# Equivalent capacitance of a stacked spiral: a four-node model

A stack of $n$ spirals in series has capacitance between adjacent layers and from the lowest layer to ground. Seen from the top terminal, these capacitances act as one capacitor,

$$C_{\rm eq}=\frac{4\,(C_1+\dots+C_{n-1})+C_n}{3n^2}.$$

Here $C_k$ with $k<n$ is the total capacitance between layers $k$ and $k+1$, counted from the top, and $C_n$ is the total capacitance between the lowest layer and ground. For three layers, a network with four nodes, three coils and three capacitors gives this result in closed form.

## Premises

1. The layers have equal inductance and equal conductor length, and their currents circulate in the same sense. The drive voltage $V$ is at the top terminal and the lowest end is grounded.
2. The stack is folded. Layers 1 and 2 join at their inner ends, layers 2 and 3 at their outer ends, and so on alternately. Adjacent layers have opposite handedness, which keeps the circulation the same while the path turns from inward to outward.
3. Each layer drops $v=V/n$, linearly along its length.
4. Each capacitance is spread uniformly along the conductor. Between layers, it connects points at the same fractional distance $s$ from their common joint, with $0\le s\le1$.
5. Resistance, radiation and all other capacitances are left out.

Phasors follow the convention $e^{j\omega t}$.

## From a distributed capacitance to one capacitor

Let the joint between layers $k$ and $k+1$ be at voltage $V_k$. At distance $s$ from it, the upper layer is at $V_k+sv$ and the lower layer at $V_k-sv$. The difference is $2sv$: zero at the joint and $2v$ at the far ends.

For a real voltage $V$, the energy stored between the two layers is

$$W_k=\frac{C_k}{2}\int_0^1(2sv)^2\,ds
=\frac12\,\frac{C_k}{3}\,(2v)^2 .$$

The last form is the energy of a single capacitor $C_k/3$ connected between the far ends. The factor $1/3$ is the mean of $s^2$.

The lowest layer has voltage $sv$ at distance $s$ from its grounded end. Its energy is therefore that of a capacitor $C_n/3$ from its upper end to ground, charged to $v$.

Each distributed capacitance has thus become one capacitor with the same energy under the linear voltage drop.

## The four-node network

For $n=3$, number the nodes along the current path: node 0 is the driven terminal, nodes 1 and 2 are the joints, and node 3 is ground. Coil 1 runs from node 0 to node 1, coil 2 from node 1 to node 2, and coil 3 from node 2 to node 3.

| Capacitor | Connected between nodes | Voltage across it |
|---|---|---|
| $C_1/3$ | 0 and 2 | $2v$ |
| $C_2/3$ | 1 and 3 | $2v$ |
| $C_3/3$ | 2 and 3 | $v$ |

Let each coil have self-inductance $L_s$, and let the coils be perfectly coupled, so that every mutual inductance also equals $L_s$. The drop across each coil is then the same,

$$v=j\omega L_s(I_1+I_2+I_3),\qquad V=3v .$$

Perfect coupling thus enforces equal drops even when capacitor currents make the three coil currents unequal. With equal currents, the total inductance is $L=9L_s$.

### Solution in closed form

Let $I$ be the current entering node 0. Current balance at nodes 0, 1 and 2 gives

$$I_1=I-j\omega\frac{C_1}{3}\,2v,$$

$$I_2=I_1-j\omega\frac{C_2}{3}\,2v,$$

$$I_3=I_2+j\omega\frac{C_1}{3}\,2v-j\omega\frac{C_3}{3}\,v .$$

Adding the three coil currents yields

$$I_1+I_2+I_3=3I-\frac{j\omega v}{3}\,(4C_1+4C_2+C_3).$$

The left side equals $v/(j\omega L_s)$. Substituting $v=V/3$ and solving for $I$ gives

$$\frac{I}{V}=\frac{1}{j\omega L}+j\omega C_{\rm eq},\qquad
C_{\rm eq}=\frac{4C_1+4C_2+C_3}{27}.$$

The network is an inductor $L$ in parallel with a capacitor $C_{\rm eq}$ at every frequency, within its premises. The interlayer weight is 4 because the far-end voltage is twice one layer's drop and enters squared.

## Numbers for the three-layer coil

The coil has $L=$ 50 nH and works at $f=$ 400 MHz. The model takes assumed capacitances $C_1=$ 0.6 pF, $C_2=$ 0.8 pF and $C_3=$ 0.2 pF. The results below belong to this model coil.

The self-inductance of each perfectly coupled layer is $L/9=$ 5.56 nH. The equivalent capacitance is

$$C_{\rm eq}=\frac{4(C_1+C_2)+C_3}{27}=215\ \text{fF}.$$

The interlayer terms supply 96.6 percent of it. The parallel resonance is at

$$f_0=\frac{1}{2\pi\sqrt{LC_{\rm eq}}}=1.54\ \text{GHz}.$$

Below $f_0$ the terminal impedance is that of an apparent inductance

$$L_{\rm app}=\frac{L}{1-(f/f_0)^2},$$

which is 53.6 nH at the working frequency.

To make the coil resonate at the working frequency, the total parallel capacitance must be $1/[(2\pi f)^2L]=$ 3.17 pF. The coil already supplies $C_{\rm eq}$, so the added capacitor is 2.95 pF.

## Comparison with the general statement

For any $n$, the energies of the distributed capacitances add to

$$\frac12C_{\rm eq}V^2
=\frac12\left[\sum_{k=1}^{n-1}\frac{C_k}{3}\,(2v)^2
+\frac{C_n}{3}\,v^2\right].$$

With $v=V/n$, dividing by $V^2/2$ gives the general formula. Setting $n=3$ gives the network result term by term. For $n=1$ the interlayer sum is empty and $C_{\rm eq}=C_1/3$, the value for one spiral above ground with one end grounded.

The same capacitance appears in the terminal current for any $n$. With perfect coupling, $v=V/n=j\omega L_s\sum_k I_k$. Tellegen's theorem equates the product $VI$ at the port to the sum of voltage times current over all branches:

$$VI=v\sum_{k=1}^{n}I_k+j\omega C_{\rm eq}V^2
=\frac{V^2}{j\omega n^2L_s}+j\omega C_{\rm eq}V^2 .$$

Division by $V^2$ gives an inductance $n^2L_s$ in parallel with $C_{\rm eq}$. If the capacitance is distributed, $I_k$ stands for the current averaged over the length of layer $k$, and the same equation follows.

## Imperfect coupling in the same network

Now let every pair of coils have coupling coefficient $k_c$, with $0\le k_c<1$. The series inductance becomes $L=3L_s(1+2k_c)$. Capacitor currents can now make the drops unequal.

Let $\mathbf u$ be the vector of the voltages of nodes 0, 1 and 2. With the port open, the resonances satisfy

$$\mathbf \Gamma\mathbf u=\omega^2\mathbf C\mathbf u,$$

where $\mathbf\Gamma$ is the nodal inverse-inductance matrix and $\mathbf C$ the nodal capacitance matrix. Both are symmetric and positive definite.

Take the equal-drop vector $\mathbf u=(1,\,2/3,\,1/3)^T$ as a trial vector. It gives

$$\mathbf u^T\mathbf\Gamma\mathbf u=\frac{1}{3L_s(1+2k_c)}=\frac1L,
\qquad \mathbf u^T\mathbf C\mathbf u=C_{\rm eq}.$$

The Rayleigh–Ritz principle then bounds the lowest resonance:

$$\omega_{\min}^2\le\frac{1}{LC_{\rm eq}} .$$

At fixed $L$, imperfect coupling therefore cannot raise the lowest resonance of this network above $f_0$. For an assumed $k_c=$ 0.9, diagonalisation gives 1.5325 GHz, against $f_0=$ 1.5357 GHz. The reduction is 0.21 percent.

The lowest resonance rises towards $f_0$ as the coupling strengthens, and the gap is widest for uncoupled coils. The curve shows the diagonalised network frequency against $k_c$, with the total inductance held at $L=$ 50 nH and the capacitances at $C_1=$ 0.6 pF, $C_2=$ 0.8 pF and $C_3=$ 0.2 pF; the horizontal line marks $f_0$.

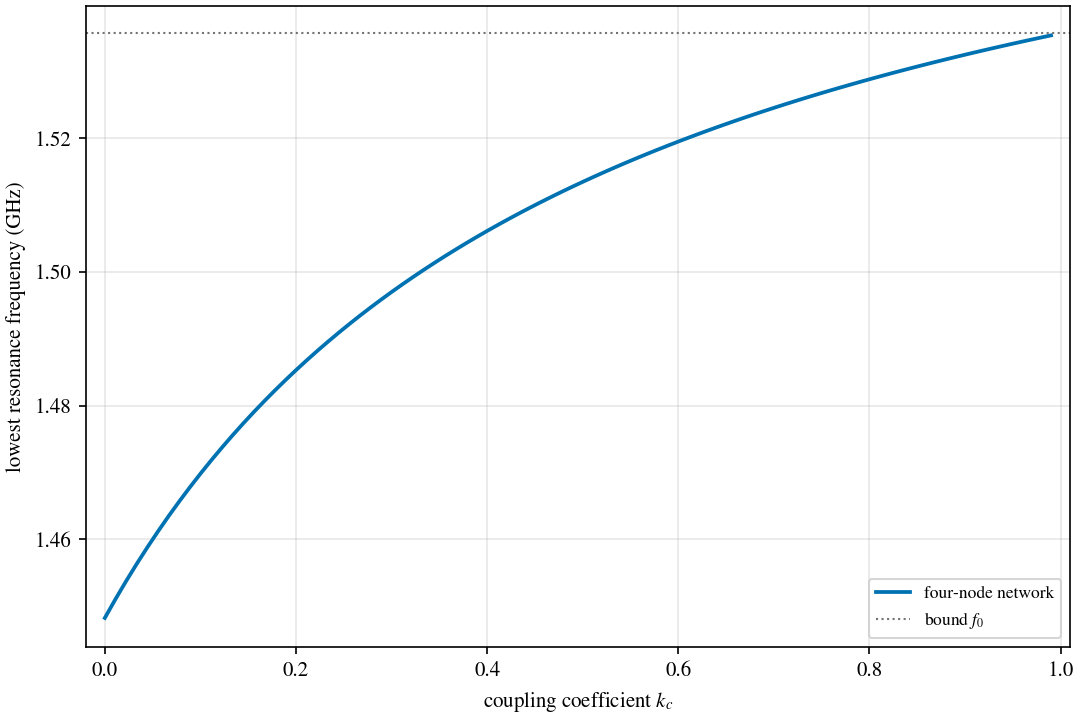

The low-frequency impedance keeps the same $C_{\rm eq}$ for every such $k_c$. To lowest order the coil currents are equal, so the drops are equal too. The first capacitive correction then gives

$$Z=j\omega L\left(1+\omega^2LC_{\rm eq}+\dots\right).$$

## Two problems

**1. A return conductor at every joint.** Let all layers run from the outer to the inner end with the same handedness. A conductor without voltage drop or added capacitance connects each inner end to the next outer end. Find $C_{\rm eq}$ for the three-layer coil with the same $C_1$, $C_2$ and $C_3$.

*Solution.* Points facing each other now differ by $V/3$ everywhere. An interlayer capacitance contributes $C_k/9=3C_k/27$, and the lowest layer still contributes $C_3/27$. Hence

$$C_{\rm eq}=\frac{3(C_1+C_2)+C_3}{27}=163\ \text{fF}.$$

The interlayer weight 4 thus belongs to the folded connection.

**2. Pairing by angle.** In the folded stack, treat each layer as $N$ concentric turns of equal length. Connect the interlayer capacitance between points at the same turn and the same angle. Find the weight that replaces 4.

*Solution.* Count turns from the joint as $q=0,\dots,N-1$, and let $\theta$ be the angle from the joint. The layers have opposite handedness, so their fractional distances from the joint are $(q+\theta/2\pi)/N$ and $(q+1-\theta/2\pi)/N$. The voltage difference is $V/n$ times their sum, $(2q+1)/N$, and is constant around a turn. Its mean square is

$$\frac{V^2}{n^2}\,\frac1N\sum_{q=0}^{N-1}\frac{(2q+1)^2}{N^2}
=\frac{V^2}{3n^2}\left(4-\frac1{N^2}\right).$$

The weight is $4-1/N^2$. It tends to 4 as $N$ grows, which recovers the pairing by equal distance from the joint.